## Does ion-assisted cleaning of silicon dioxide follow a harmonic rate law, and where are its limits?

I clean a silicon dioxide deposit off a chamber part in a CF₄/O₂ capacitive plasma. I have two limiting removal rates. One is set by the supply of fluorine atoms,

$$R_n=\frac{gJ_F}{sN},$$

and the other by the ions,

$$R_i=\frac{YJ_i}{N}.$$

Here $J_F$ and $J_i$ are the fluxes of F atoms and ions, $g$ is the capture probability of an F atom, $s$ the number of F atoms needed per SiO₂ unit, $Y$ the number of units removed per ion from a fully fluorinated surface, and $N$ the number of SiO₂ units per volume.

How do the two combine if ions remove only fluorinated sites? When may I drop one of them, what is the first correction, and does spontaneous etching simply add? My conditions are an F-atom partial pressure of 0.5 Pa at the surface, a gas temperature of 400 K, an ion current density of 5 A/m², an ion energy of 200 eV and a film of 1000 nm.

---

## Answer

The steady rate is

$$\boxed{R=\frac{R_nR_i}{R_n+R_i}}\qquad\text{or}\qquad \frac1R=\frac1{R_n}+\frac1{R_i}.$$

One ratio, $x=R_n/R_i$, decides the regime. Spontaneous etching adds to $R$ if its rate is independent of the fluorination state and it leaves that state unchanged. If it consumes the same fluorinated sites as the ions, it belongs inside the harmonic law.

### Where the law comes from

Take a surface with $\sigma$ sites per area, each holding one SiO₂ unit. The premises are:

- A site passes through $0,1,\dots,s$ bound F atoms. An F atom striking an incomplete site is captured with probability $g$; a complete site captures none.
- Ions remove complete sites alone, and each removal exposes a bare site.
- Fluxes, $g$ and $Y$ are constant and uniform, and no carbon film covers the oxide.

An incomplete site gains F atoms at the frequency $\kappa=gJ_F/\sigma$. A complete site is removed at the frequency $\nu=YJ_i/\sigma$. Let $\theta_j$ be the fraction of sites with $j$ F atoms. In the steady state, the same current flows through every stage:

$$\kappa\theta_0=\kappa\theta_1=\dots=\kappa\theta_{s-1}=\nu\theta_s .$$

Each of the $s$ incomplete fractions therefore equals $\nu\theta_s/\kappa$. Since all fractions sum to 1, the complete fraction $\theta\equiv\theta_s$ is

$$\theta=\frac{\kappa}{\kappa+s\nu}=\frac{R_n}{R_n+R_i}=\frac{x}{1+x}.$$

The film recedes at $R=\sigma\nu\theta/N=R_i\theta$, which is the harmonic law.

It can also be read as a sum of times. A site waits $s/\kappa$ on average to be fluorinated and then $1/\nu$ to be removed. Times in series add, so reciprocal rates add.

### What dimensional analysis gives

Count F atoms, ions and SiO₂ units as separate dimensions, beside length and time. Then $s$ carries F atoms per unit and $Y$ carries units per ion. The exponent equations for $R,N,J_F,s,Y,J_i$ leave two free exponents, hence two groups:

$$\frac{RN}{YJ_i}\qquad\text{and}\qquad\frac{J_F}{sYJ_i}.$$

The capture probability $g$ is a pure number. By the premises, it enters through the captured flux $gJ_F$, so it joins the second group:

$$R=R_i\,\Phi(x),\qquad x=\frac{gJ_F}{sYJ_i}.$$

Dimensions leave $\Phi$ open. The site balance supplies $\Phi(x)=x/(1+x)$.

The density $N$ is absent from $x$. A denser film is removed more slowly as $1/N$, but its regime is the same at fixed $g$, $s$, $Y$ and fluxes.

### The two regimes and their first corrections

**Neutral-limited, $x\ll1$.** Expanding in $x$ gives

$$R= R_n\left(1-x+\dots\right).$$

Ions clear sites faster than fluorine completes them, and the surface is mostly incomplete.

**Ion-limited, $x\gg1$.** Expanding in $1/x$ gives

$$R= R_i\left(1-\frac1x+\dots\right).$$

The surface is mostly complete and waits for ions.

The errors of these forms follow in closed form:

$$R_n=R(1+x),\qquad R_n(1-x)=R(1-x^2),$$

$$R_i=R\left(1+\frac1x\right),\qquad R_i\left(1-\frac1x\right)=R\left(1-\frac1{x^2}\right).$$

For a permitted relative error $\delta$, the bare limits thus need $x\le\delta$ or $x\ge1/\delta$. The corrected forms need $x\le\sqrt\delta$ or $x\ge1/\sqrt\delta$. With $\delta=$ 0.05, the range that calls for the full law runs from $x=$ 0.224 to $x=$ 4.47.

Taking the smaller of $R_n$ and $R_i$ as the rate overestimates $R$ by a factor between 1 and 2. The factor 2 is reached at $x=1$.

Replacing the full law by the smaller of $R_n$ and $R_i$ is illustrated here, with all rates divided by $R_i$ and plotted against $x$, so that no other parameter enters. The full law stays below both limits and approaches $R_n$ at small $x$ and $R_i$ at large $x$. The limits cross at $x=1$, where the full law gives half their common value.

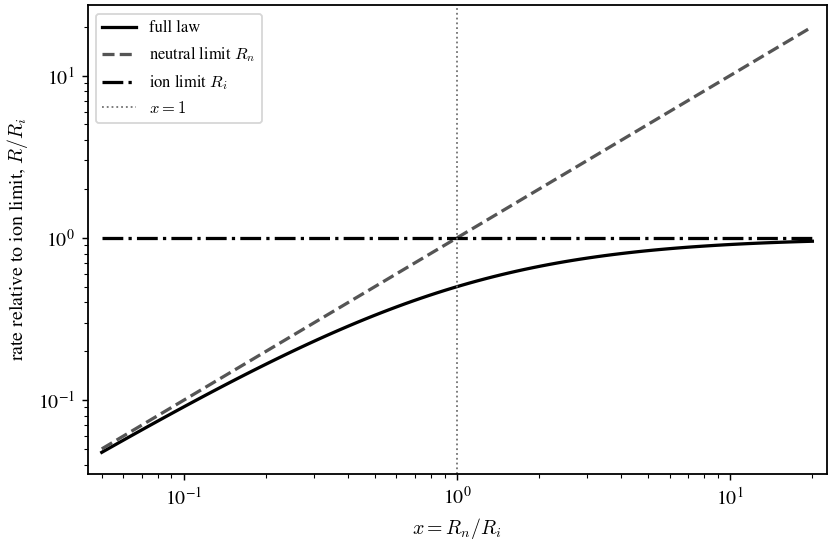

### Each parameter in turn

Vary one parameter and hold the others fixed. A star marks the value at which $x=1$.

| Parameter | Small values | Large values | Crossover |
|---|---|---|---|
| $J_F$ | $R_n(1-J_F/J_F^*)$ | $R_i(1-J_F^*/J_F)$ | $J_F^*=sYJ_i/g$ |
| $g$ | $R_n(1-g/g^*)$ | $R_i(1-g^*/g)$ | $g^*=sYJ_i/J_F$ |
| $J_i$ | $R_i(1-J_i/J_i^*)$ | $R_n(1-J_i^*/J_i)$ | $J_i^*=gJ_F/(sY)$ |
| $Y$ | $R_i(1-Y/Y^*)$ | $R_n(1-Y^*/Y)$ | $Y^*=gJ_F/(sJ_i)$ |
| $s$ | $R_i(1-s/s^*)$ | $R_n(1-s^*/s)$ | $s^*=gJ_F/(YJ_i)$ |
| $N$ | $\propto1/N$ | $\propto1/N$ | none |

Because $g\le1$, the crossover in $g$ can be reached if $sYJ_i\le J_F$.

Between the limits, the local power laws are

$$\frac{\partial\ln R}{\partial\ln J_F}=1-\theta,\qquad \frac{\partial\ln R}{\partial\ln J_i}=\theta .$$

The two orders sum to 1, so scaling both fluxes by one factor scales $R$ by that factor. A measured order in ion flux is, within this model, the fluorinated fraction of the surface.

**Pressure and gas temperature.** For an ideal gas with a Maxwell distribution, the flux of atoms of mass $m$ is

$$J_F=\frac{p_F}{\sqrt{2\pi mk_BT}} .$$

Hence $x\propto p_FT^{-1/2}$. At fixed $p_F$, $g$ and $Y$, the order of $R$ in $T$ is $-(1-\theta)/2$. A cold gas lies on the ion-limited side and a hot gas on the neutral-limited side. The crossovers are $p_F^*=p_F/x$ and $T^*=x^2T$. The corrections in the table apply with $J_F/J_F^*$ replaced by $p_F/p_F^*$ or by $\sqrt{T^*/T}$.

**Ion energy.** Assume the yield law

$$Y(E)=Y_0\left(\sqrt{E/E_{th}}-1\right),\qquad E\ge E_{th},$$

and put $b=Y_0/Y^*$ and $\epsilon=(E-E_{th})/E_{th}$. Then $R_i/R_n=b(\sqrt{1+\epsilon}-1)$. Just above threshold,

$$R= R_n\frac{b\epsilon}{2}\left[1-\left(\frac14+\frac b2\right)\epsilon+\dots\right].$$

The $1/4$ comes from the curvature of the square root, and the $b/2$ from the onset of fluorine depletion. At high energy,

$$R= R_n\left[1-\frac1b\sqrt{\frac{E_{th}}{E}}+\dots\right].$$

The crossover follows from $Y(E^*)=Y^*$:

$$E^*=E_{th}\left(1+\frac1b\right)^2 .$$

### When spontaneous etching adds, and when it doesn't

**Separate channel.** Let a channel remove oxide at a rate $R_0$ that is independent of the fluorination state, and let it leave the fractions $\theta_j$ and the fluorine supply unchanged. Then the total is $R_0+R_nR_i/(R_n+R_i)$.

**Shared sites.** Let complete sites also desorb without ions, at a rate $R_s$ for a fully complete surface. The removal frequency of a complete site now has two terms, so $R_i$ becomes $R_i+R_s$:

$$R_{tot}=\frac{R_n(R_i+R_s)}{R_n+R_i+R_s}.$$

Relative to the law without desorption, the gain is

$$R_{tot}-R=\frac{R_n^2R_s}{(R_n+R_i)(R_n+R_i+R_s)} .$$

- For small $R_s$, the gain is $\theta^2R_s$, with $\theta=R_n/(R_n+R_i)$. One factor $\theta$ counts the complete sites; the other accounts for the sites that desorption takes from the ions.
- For large $R_s$, the total tends to $R_n(1-R_n/R_s)$: desorption cannot outrun the fluorine supply.
- The gain reaches half its final value at $R_s=R_n+R_i$.

With the ions off, this channel runs at $R_{off}=R_nR_s/(R_n+R_s)$. Switching the ions on then contributes

$$R_{tot}-R_{off}=\frac{R_n^2R_i}{(R_n+R_s)(R_n+R_i+R_s)},$$

which is smaller than $R$. Adding a measured ion-off rate to the harmonic law therefore overestimates the total for shared sites.

### How soon the steady law applies

Start from a bare surface. The time from a bare site to its removal has the mean $\mu=s/\kappa+1/\nu$ and the variance $V=s/\kappa^2+1/\nu^2$, because the stages are independent exponential waits. For such continuous waits of finite variance, the renewal theorem gives the mean number of removals per site at late times as

$$\frac t\mu-\frac{\mu^2-V}{2\mu^2}.$$

With $(s/\kappa)/\mu=1-\theta$ and $(1/\nu)/\mu=\theta$, the removed thickness lags behind $Rt$ by

$$L=\frac{\sigma}{2N}\left[1-\theta^2-\frac{(1-\theta)^2}{s}\right]<\frac{\sigma}{2N}.$$

The start-up costs less than half a layer of SiO₂ units.

### Numbers for your plasma

I treat the deposit as a model oxide with these inputs:

- Removal as SiF₄, SiO₂ + 4F → SiF₄ + O₂, so $s=$ 4.
- Assumed density $N=$ 2.2 × 10²² cm⁻³ and assumed site density $\sigma=$ 8 × 10¹⁴ cm⁻².
- Assumed capture probability $g=$ 0.01.
- Assumed yield parameters $Y_0=$ 0.4 and $E_{th}=$ 20 eV.
- F-atom mass 19 amu, and singly charged ions of one energy, so $J_i=j_i/e$ for the current density $j_i$.

The results belong to this model:

| Quantity | Value |
|---|---|
| F-atom flux $J_F$ | 1.51 × 10¹⁸ cm⁻² s⁻¹ |
| Ion flux $J_i$ | 3.12 × 10¹⁵ cm⁻² s⁻¹ |
| Yield $Y$ | 0.865 |
| Neutral-limited rate $R_n$ | 1.72 nm/s |
| Ion-limited rate $R_i$ | 1.23 nm/s |
| Ratio $x$ | 1.40 |
| Fluorinated fraction $\theta$ | 0.583 |
| **Removal rate $R$** | **0.716 nm/s** |
| Time for the film, $h/R$ | 1400 s |

The ratio $x$ exceeds 1, so the model sits on the ion-limited side. It is still inside the crossover range found above: even the corrected ion-limited form would miss $R$ by 51.0 %. The full law is needed here.

The crossovers, each with the other inputs fixed, are:

| Varied input | Present value | Value at $x=1$ |
|---|---|---|
| F partial pressure | 0.5 Pa | 0.357 Pa |
| Ion current density | 5 A/m² | 7.00 A/m² |
| Capture probability | 0.01 | 0.00714 |
| Gas temperature | 400 K | 784 K |
| Ion energy | 200 eV | 324 eV |

What does a doubled flux buy? From the harmonic law, the factors are

$$\frac{R(2J_F)}{R}=\frac{2(1+x)}{1+2x},\qquad \frac{R(2J_i)}{R}=\frac{2(1+x)}{2+x}.$$

Doubling the fluorine flux multiplies the rate by 1.26; doubling the ion flux multiplies it by 1.41. Ions are the better lever in this model, and doubling both doubles the rate.

The fluorine balance gives the fraction of arriving F atoms that ends up in SiF₄:

$$\frac{sNR}{J_F}=g(1-\theta).$$

Here it is 0.417 %. Raising $J_F$ further lowers this fraction, because more of the surface is already complete.

For shared-site desorption, take an assumed $R_s=$ 0.1 nm/s. The total becomes 0.749 nm/s, a gain of 0.0329 nm/s. Adding the ion-off rate to $R$ would give 0.810 nm/s instead.

The start-up lag is $L=$ 0.112 nm, which delays the end of the clean by $L/R=$ 0.157 s.